\section*{Question}

A long cylindrical GaN wire of radius $R$ is doped with silicon from silane during growth. Its surface is pinned. Find the smallest radius above which the wire has a conducting core, and decide whether a wire of radius 28 nm has one.

\textbf{Data.} The silicon concentration is $N_{\mathrm{Si}}=$ 3 × 10¹⁸ cm$^{-3}$. The model assumes that a fraction $f=$ 0.8 of the silicon acts as donors, that the rest is neutral, and that acceptors of density $N_{\mathrm A}=$ 1.2 × 10¹⁸ cm$^{-3}$ are present. All three densities are uniform. The surface band bending is assumed to be $\phi=$ 0.6 V, whatever the radius and doping. The relative permittivity is 10.4, the compiled value for GaN along the $c$ axis at 300 K (Ioffe Institute); the model assumes that it holds for the radial field too.

\textbf{Conventions.} The elementary charge is $q>0$, and $\varepsilon$ is the relative permittivity times $\varepsilon_0$. The bending $\phi>0$ is the drop of electrostatic potential from the core to the surface, so the electron bands rise outwards. In the full-depletion approximation the core $r<r_0$ is neutral and conducting, while the shell $r_0<r<R$ holds no mobile carriers. In the shell all active donors and all acceptors are ionised.

\section*{Wrong attempt (the answer is false)}

At the threshold the core has shrunk to the axis, and the whole wire is depleted. Its charge density is taken as
\begin{equation}
\rho = qN_{\mathrm{Si}} . \label{eq:wrongrho}
\end{equation}
Gauss's law gives the radial field $E=qN_{\mathrm{Si}}\,r/(2\varepsilon)$. Integration from the axis to the surface gives
\begin{equation}
\phi=\frac{qN_{\mathrm{Si}}R^2}{4\varepsilon}
\quad\Rightarrow\quad
R_{\mathrm w}=2\sqrt{\frac{\varepsilon\phi}{qN_{\mathrm{Si}}}} . \label{eq:wrongR}
\end{equation}
The attempt finds $R_{\mathrm w}=$ 21.4 nm and declares the wire of radius 28 nm conducting.

\section*{Symptom}

The acceptor density does not appear in (\ref{eq:wrongR}). If $N_{\mathrm A}$ were equal to $fN_{\mathrm{Si}}$, the depleted wire would carry no net charge and could support no potential drop, yet $R_{\mathrm w}$ would stay finite.

The data show the same contradiction. With donors and acceptors both counted, a fully depleted wire of radius $R_{\mathrm w}$ has a drop of
\begin{equation}
\frac{q\,(fN_{\mathrm{Si}}-N_{\mathrm A})R_{\mathrm w}^2}{4\varepsilon}
=\phi\,\frac{fN_{\mathrm{Si}}-N_{\mathrm A}}{N_{\mathrm{Si}}} ,
\end{equation}
which is 0.240 V instead of the required 0.6 V.

\section*{Faulty line}

The fault is (\ref{eq:wrongrho}). Poisson's equation contains the net charge. Neutral silicon adds nothing to it, and each ionised acceptor cancels the charge of one ionised donor. The line must read
\begin{equation}
\rho=qN,\qquad N=fN_{\mathrm{Si}}-N_{\mathrm A}>0 . \label{eq:rho}
\end{equation}
Here $N=$ 1.20 × 10¹⁸ cm$^{-3}$.

\section*{Mended derivation}

Let the core have radius $r_0>0$. It is neutral, so by symmetry the field vanishes at $r_0$. Gauss's law in the shell gives
\begin{equation}
E(r)=\frac{1}{r}\int_{r_0}^{r}\frac{qN}{\varepsilon}\,s\,ds
=\frac{qN}{2\varepsilon}\,\frac{r^2-r_0^2}{r} .
\end{equation}
The bending is the integral of this field across the shell:
\begin{equation}
\phi=\int_{r_0}^{R}E\,dr
=\frac{qN}{4\varepsilon}\left[R^2-r_0^2-2r_0^2\ln\frac{R}{r_0}\right] . \label{eq:phi}
\end{equation}
To see which values of $\phi$ allow a core, differentiate the right-hand side at fixed $R$:
\begin{equation}
\frac{\partial\phi}{\partial r_0}=-\frac{qN}{\varepsilon}\,r_0\ln\frac{R}{r_0}<0
\qquad (0<r_0<R) .
\end{equation}
The right-hand side of (\ref{eq:phi}) therefore falls steadily from $qNR^2/(4\varepsilon)$, its limit for $r_0\to0$, to zero at $r_0=R$. A core with $r_0>0$ exists if and only if $\phi<qNR^2/(4\varepsilon)$, that is, if
\begin{equation}
R>R_{\mathrm c}=2\sqrt{\frac{\varepsilon\phi}{qN}}
=2\sqrt{\frac{\varepsilon\phi}{q\,(fN_{\mathrm{Si}}-N_{\mathrm A})}} . \label{eq:Rc}
\end{equation}
For the model wire $R_{\mathrm c}=$ 33.9 nm. The wire of radius 28 nm lies below this threshold and has no conducting core.

\section*{Size of the error}

Dividing (\ref{eq:wrongR}) by (\ref{eq:Rc}) gives
\begin{equation}
\frac{R_{\mathrm w}}{R_{\mathrm c}}=\sqrt{\frac{N}{N_{\mathrm{Si}}}} ,
\end{equation}
which is 0.632 here. The wrong attempt puts the threshold too low by 36.8 per cent, or 12.5 nm.

The slip also reverses the verdict on the given wire. With $N_{\mathrm{Si}}$ in place of $N$, equation (\ref{eq:phi}) yields a core of radius 10.4 nm at $R=$ 28 nm. With the net density, even full depletion of that wire provides a drop of 0.409 V, less than the required 0.6 V, so no core remains.

The plot below shows the potential drop across a fully depleted wire against its radius, for the net density $N=$ 1.20 × 10¹⁸ cm$^{-3}$ and for $N_{\mathrm{Si}}=$ 3 × 10¹⁸ cm$^{-3}$ in its place, with the relative permittivity fixed at 10.4. Each curve meets the required bending of 0.6 V at its threshold radius, and a conducting core exists only to the right of that crossing. The given wire lies between the two crossings, so the choice of density decides the verdict.

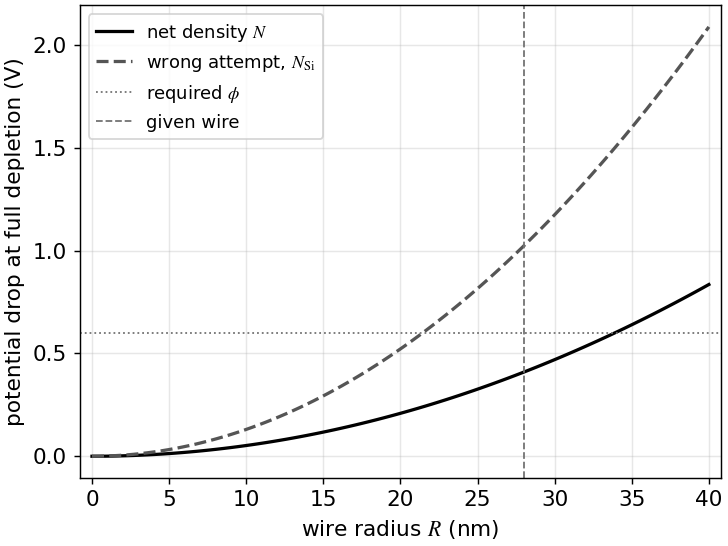

\textbf{Answer.} $R_{\mathrm c}=2\sqrt{\varepsilon\phi/(qN)}$ with the net ionised density $N$; for the model wire this is 33.9 nm, and the wire of radius 28 nm does not have a conducting core.